# A flat dielectric liquid surface in a normal field: margin comments

**The result.** A deep insulating liquid of density $\rho$, surface tension $\gamma$ and relative permittivity $\varepsilon>1$ fills $z<0$. Above it is a gas, and a vertical field of strength $E_0$ stands in the gas. Surface waves of wavenumber $k$ and angular frequency $\omega$ obey

$$\rho\omega^2=\rho g k+\gamma k^3-\Pi k^2,\qquad \Pi=\frac{\varepsilon_0(\varepsilon-1)^2E_0^2}{\varepsilon(\varepsilon+1)} .$$

The flat surface becomes unstable when $\Pi$ exceeds $2\sqrt{\rho g\gamma}$, and the first wavenumber to go is $k_c=\sqrt{\rho g/\gamma}$. As $\varepsilon\to\infty$ the threshold becomes the Tonks–Frenkel condition $\varepsilon_0E_0^2=2\sqrt{\rho g\gamma}$.

## Comments on the statement

**“The field $E_0$.”** This is the field in the gas over the flat surface. With no free charge on the surface, the normal displacement $D_0=\varepsilon_0E_0$ is continuous, so the field in the liquid is $E_l=E_0/\varepsilon$. Written with the inner field, the same quantity reads $\Pi=\varepsilon_0\varepsilon(\varepsilon-1)^2E_l^2/(\varepsilon+1)$. Confusing the two fields therefore costs a factor $\varepsilon^2$ in $\Pi$.

**“Surface waves.”** The surface is $z=\zeta(x,t)=a(t)\cos kx$ with $ka\ll1$. The $z$ axis points up, SI units are used, and $\langle\cdot\rangle$ is the mean over one wavelength. The surface is unbounded, so every $k>0$ is available. The gas has relative permittivity 1, no inertia and a uniform pressure $p_g$. Liquid depth and electrode distance are taken as infinite compared with $1/k$.

## First route: forces on the surface

**“The potential is matched at the surface.”** Write $\mathbf E=-\nabla\phi$ and take solutions of Laplace's equation whose disturbed parts die out away from the surface:

$$\phi_g=-E_0z+A e^{-kz}\cos kx,\qquad \phi_l=-\frac{E_0}{\varepsilon}z+B e^{kz}\cos kx .$$

The conditions hold at $z=\zeta$, not at $z=0$. In the terms with $A$ and $B$, which are already of first order, the difference is of second order. In the terms linear in $z$ it is of first order and must be kept. Continuity of $\phi$ gives

$$A-B=E_0a\left(1-\frac1\varepsilon\right).$$

The tilt of the normal multiplies a horizontal field that is itself of first order, so continuity of normal displacement reduces to $kA=-\varepsilon kB$. Hence

$$A=\frac{\varepsilon-1}{\varepsilon+1}E_0a,\qquad B=-\frac{A}{\varepsilon}.$$

The vertical field just above the surface is $E_0+kA\cos kx$. It is strengthened over crests and weakened over troughs.

**“Electrostriction drops out.”** In a linear liquid the Helmholtz stress is the Maxwell stress, minus the pressure $p$, plus an isotropic term $\tfrac12\varepsilon_0\rho(\partial\varepsilon/\partial\rho)E^2$. Combine the two isotropic terms into

$$p^*=p-\tfrac12\varepsilon_0\rho\frac{\partial\varepsilon}{\partial\rho}E^2 .$$

Inside the homogeneous liquid, $\nabla\cdot\mathbf D=0$ and $\nabla\times\mathbf E=0$ make the divergence of the Maxwell stress vanish. The interior is then driven by $-\nabla p^*$ and gravity. The surface balance also contains $p^*$ alone. For an incompressible liquid $p^*$ is fixed by the flow equations and the boundary conditions, so $\partial\varepsilon/\partial\rho$ never enters the motion.

**“The electric pull.”** The normal Maxwell stress in a medium of relative permittivity $\varepsilon$ is $\tfrac12\varepsilon_0\varepsilon(E_n^2-E_t^2)$. Here $E_t$ is of first order, so its square is dropped. The net upward traction on the surface is the gas value minus the liquid value:

$$\tau=\frac{D_n^2}{2\varepsilon_0}\left(1-\frac1\varepsilon\right).$$

The shear stress is $D_nE_t$ on both sides. Both factors are continuous, so there is no net shear traction.

Insert $D_n=\varepsilon_0(E_0+kA\cos kx)$. The constant part of $\tau$ shifts the pressure under the flat surface. The first-order part is

$$\tau_1=\varepsilon_0E_0\,kA\cos kx\,\frac{\varepsilon-1}{\varepsilon}=\Pi k\,\zeta .$$

One factor $\varepsilon-1$ comes from the field disturbance, the other from the contrast in stress. The sign is destabilising: crests are pulled up harder than the mean.

**“Bernoulli's equation closes the problem.”** The flow is inviscid and irrotational, with velocity $\nabla\Phi$. The surface moves with the liquid, $\partial_z\Phi=\dot\zeta$ at $z=0$ to first order, so

$$\Phi=\frac{\dot a}{k}e^{kz}\cos kx .$$

A massless surface element feels the liquid pressure upward, the gas pressure downward, the traction $\tau$ and the tension force $\gamma\zeta''$:

$$p^*-p_g+\tau+\gamma\zeta''=0 .$$

Its first-order part is $p_1^*=-\Pi k\zeta+\gamma k^2\zeta$. The linearised Bernoulli equation at the surface is $p_1^*+\rho\,\partial_t\Phi+\rho g\zeta=0$. Together they give

$$\frac{\rho}{k}\ddot a+\left(\rho g+\gamma k^2-\Pi k\right)a=0 .$$

With $a\propto e^{-i\omega t}$ and after multiplication by $k$, this is the dispersion relation.

## Second route: energy of the whole layer

**“The field energy of a rippled surface.”** This route uses no stress tensor and no matching of potentials. Hold the charge on the distant electrodes fixed. Thomson's theorem then says that, among all displacement fields with the given free charge, the true one minimises $\int D^2/(2\varepsilon_0\varepsilon_r)\,dV$ in a linear dielectric, where $\varepsilon_r$ is the local relative permittivity. At fixed charge this minimum is the electric part of the potential energy for the motion.

The displacement of the flat state is the same in gas and liquid, $D_0\hat{\mathbf z}$. Add a divergence-free disturbance $\mathbf d$ with

$$d_z=f(z)\cos kx,\qquad d_x=-\frac{f'(z)}{k}\sin kx,\qquad f(0)=C .$$

**“The best decay is exponential.”** For $z>0$, completing the square gives

$$\int_0^\infty\left(f^2+\frac{f'^2}{k^2}\right)dz=\frac{C^2}{k}+\int_0^\infty\left(f+\frac{f'}{k}\right)^2dz .$$

The last integral vanishes for $f=Ce^{-kz}$. The mirror argument gives $f=Ce^{kz}$ in the liquid. Since $\langle d^2\rangle=\tfrac12(f^2+f'^2/k^2)$, the quadratic energy per unit area is

$$\frac{C^2}{4\varepsilon_0k}\left(1+\frac1\varepsilon\right).$$

**“The term linear in $C$.”** Raising the surface from 0 to $\zeta$ replaces gas by liquid in a thin layer and changes $1/\varepsilon_r$ there by $-(1-1/\varepsilon)$. Where $\zeta<0$ the replacement runs the other way, and the signed integral from 0 to $\zeta$ covers both cases. The layer contributes

$$-\frac{1}{2\varepsilon_0}\left(1-\frac1\varepsilon\right)\left\langle D_0^2\zeta+2D_0\,\zeta\,d_z(x,0)\right\rangle$$

to second order. The first term vanishes because the liquid keeps its volume, $\langle\zeta\rangle=0$. The second gives $-D_0(\varepsilon-1)aC/(2\varepsilon_0\varepsilon)$. Outside the layer, the product of $D_0$ with $d_z$ averages to zero at each height.

Disturbances with another wavenumber, phase or direction have no such linear term. They add positive energy and are absent from the minimum at this order.

**“Minimise over $C$.”** The change in electric energy per unit area is

$$W(C)=\frac{(\varepsilon+1)C^2}{4\varepsilon_0\varepsilon k}-\frac{(\varepsilon-1)D_0aC}{2\varepsilon_0\varepsilon} .$$

Its minimum lies at $C=D_0ka(\varepsilon-1)/(\varepsilon+1)$, where

$$W=-\frac{D_0^2(\varepsilon-1)^2ka^2}{4\varepsilon_0\varepsilon(\varepsilon+1)}=-\frac{\Pi k a^2}{4} .$$

**“The mechanical energies.”** Gravity contributes $\tfrac12\rho g\langle\zeta^2\rangle=\tfrac14\rho ga^2$. The added surface area contributes $\tfrac12\gamma\langle\zeta'^2\rangle=\tfrac14\gamma k^2a^2$. The irrotational flow that moves the surface has speed squared $\dot a^2e^{2kz}$, so its kinetic energy per unit area is $\rho\dot a^2/(4k)$. The Lagrangian per unit area is

$$L=\frac{\rho\dot a^2}{4k}-\frac{a^2}{4}\left(\rho g+\gamma k^2-\Pi k\right).$$

Lagrange's equation, multiplied by 2, is $\rho\ddot a/k+(\rho g+\gamma k^2-\Pi k)a=0$. The dispersion relation follows again.

**“The routes agree term by term.”** The generalised electric force from the energy is $-\partial W/\partial a=\tfrac12\Pi ka$. From the traction it is $\langle\tau_1\cos kx\rangle=\tfrac12\Pi ka$. The factor $\tfrac14$ in the energy and the factor 1 in the traction thus describe the same pull.

## Comments on the threshold

**“Instability sets in.”** Divide the dispersion relation by $k^2$ and complete a square:

$$\frac{\rho\omega^2}{k^2}=\left(\sqrt{\frac{\rho g}{k}}-\sqrt{\gamma k}\right)^2+2\sqrt{\rho g\gamma}-\Pi .$$

For $\Pi<2\sqrt{\rho g\gamma}$ the right side is positive at every $k$. At equality it vanishes at $k_c=\sqrt{\rho g/\gamma}$ alone. Above equality $\omega^2<0$ near $k_c$, and one of the two solutions grows exponentially. Gravity holds down the long waves and tension the short ones; $k_c$ is where the two restoring terms are equal.

The same threshold follows from the sign of the potential energy in $L$. The kinetic energy does not enter it.

**“Beyond the threshold.”** Let $E_c$ be the threshold field, $m=(E_0/E_c)^2$ and $q=k/k_c$. Then

$$\omega^2=gk_c\left(q-2mq^2+q^3\right).$$

For $m>1$ the unstable band is $m-\sqrt{m^2-1}<q<m+\sqrt{m^2-1}$. Setting the derivative of the bracket to zero gives the fastest growth at the larger root,

$$q_f=\frac{2m+\sqrt{4m^2-3}}{3},$$

which exceeds 1 for $m>1$. The wave that grows fastest is therefore shorter than the one that first becomes unstable.

The scaled squared frequency $\omega^2/(gk_c)$ is plotted against $q$ for three fixed fields: $E_c$ divided by 1.1, $E_c$ itself, and 1.1 times $E_c$. The lowest field leaves it positive for every $q>0$ shown, and at threshold the curve touches zero at $q=1$. Above threshold it is negative over a band, with its minimum at the marked $q_f$, to the right of $q=1$.

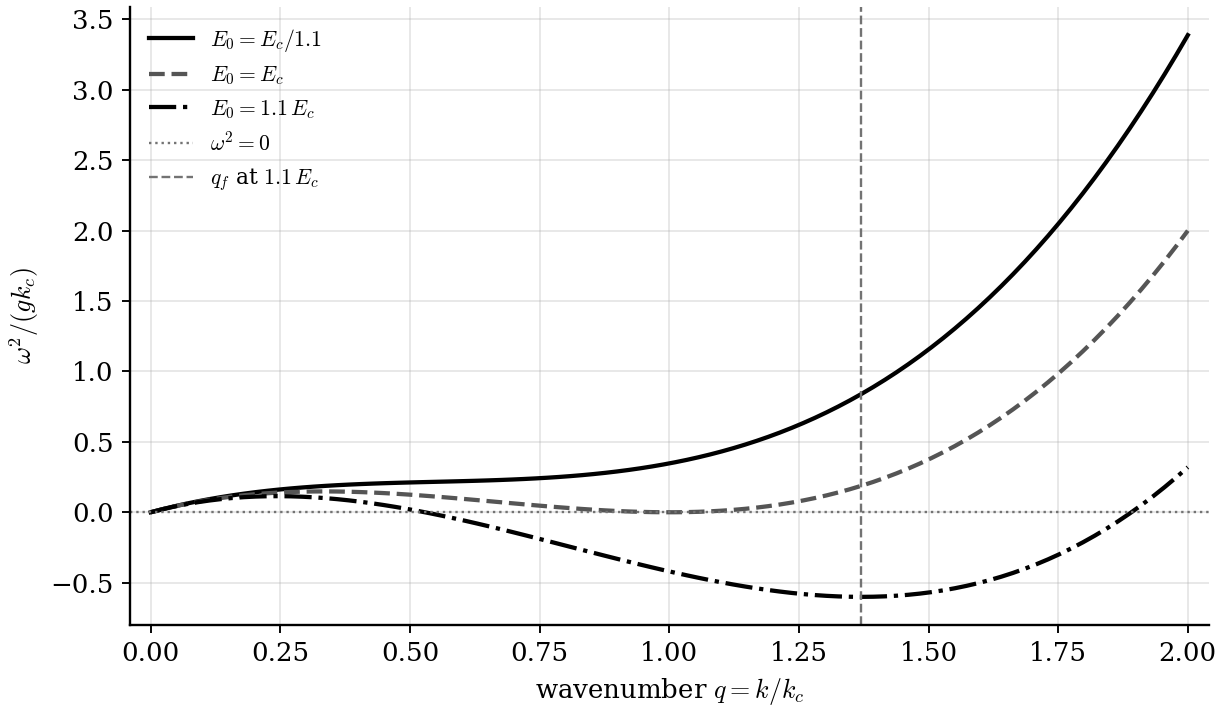

## Comments on the conducting limit

**“As $\varepsilon$ tends to infinity.”** The factor $(\varepsilon-1)^2/[\varepsilon(\varepsilon+1)]$ tends to 1. A perfect conductor treated directly gives the same result. Its surface has constant potential, so $A=E_0a$. The field inside is zero, and the pull is $\tfrac12\varepsilon_0E_n^2$, with first-order part $\varepsilon_0E_0^2k\zeta$. Free surface charge has taken the place of bound charge, and the outer field is the same.

**“Liquid gallium.”** It is represented here by a model liquid metal: a perfect conductor with assumed density 6000 kg/m³ and assumed surface tension 0.7 N/m, at $g=$ 9.81 m/s². The values below belong to this model.

| Quantity | Value |
|---|---|
| Critical wavenumber $k_c$ | 290 m⁻¹ |
| Critical wavelength $2\pi/k_c$ | 21.7 mm |
| Threshold of $\Pi$ | 406 Pa |
| Threshold field $E_c$ in the gas | 6.77 × 10⁶ V/m |

At 1.1 times the threshold field, the fastest wave has $k=$ 1.37 $k_c$. Its amplitude grows by a factor $e$ in 24.2 ms.

**“Finite permittivity raises the threshold.”** Since $\varepsilon(\varepsilon+1)-(\varepsilon-1)^2=3\varepsilon-1>0$, the permittivity factor is less than 1. At equal $\rho$ and $\gamma$, an insulating liquid needs a stronger field in the gas than a conductor. For an assumed $\varepsilon=$ 4 the factor is 0.450, and the threshold field is 1.49 times that of the conductor.

## What each route assumes

**Both routes** take an incompressible, inviscid liquid in irrotational flow, uniform surface tension, small slopes, infinite depth and a gas without inertia. The field is quasi-static. The liquid is a homogeneous linear dielectric without free charge; the perfect conductor is reached as the limit.

**The force route** assumes the Helmholtz stress and local balance at the surface. It needs the field to first order in $a$, with both electrical boundary conditions imposed.

**The energy route** assumes fixed electrode charge and motion without dissipation, so that a Lagrangian exists. It needs the energy to second order in $a$ and the conserved liquid volume. Continuity of normal displacement is built into the trial field. The tangential condition is not imposed: Thomson's minimum supplies it.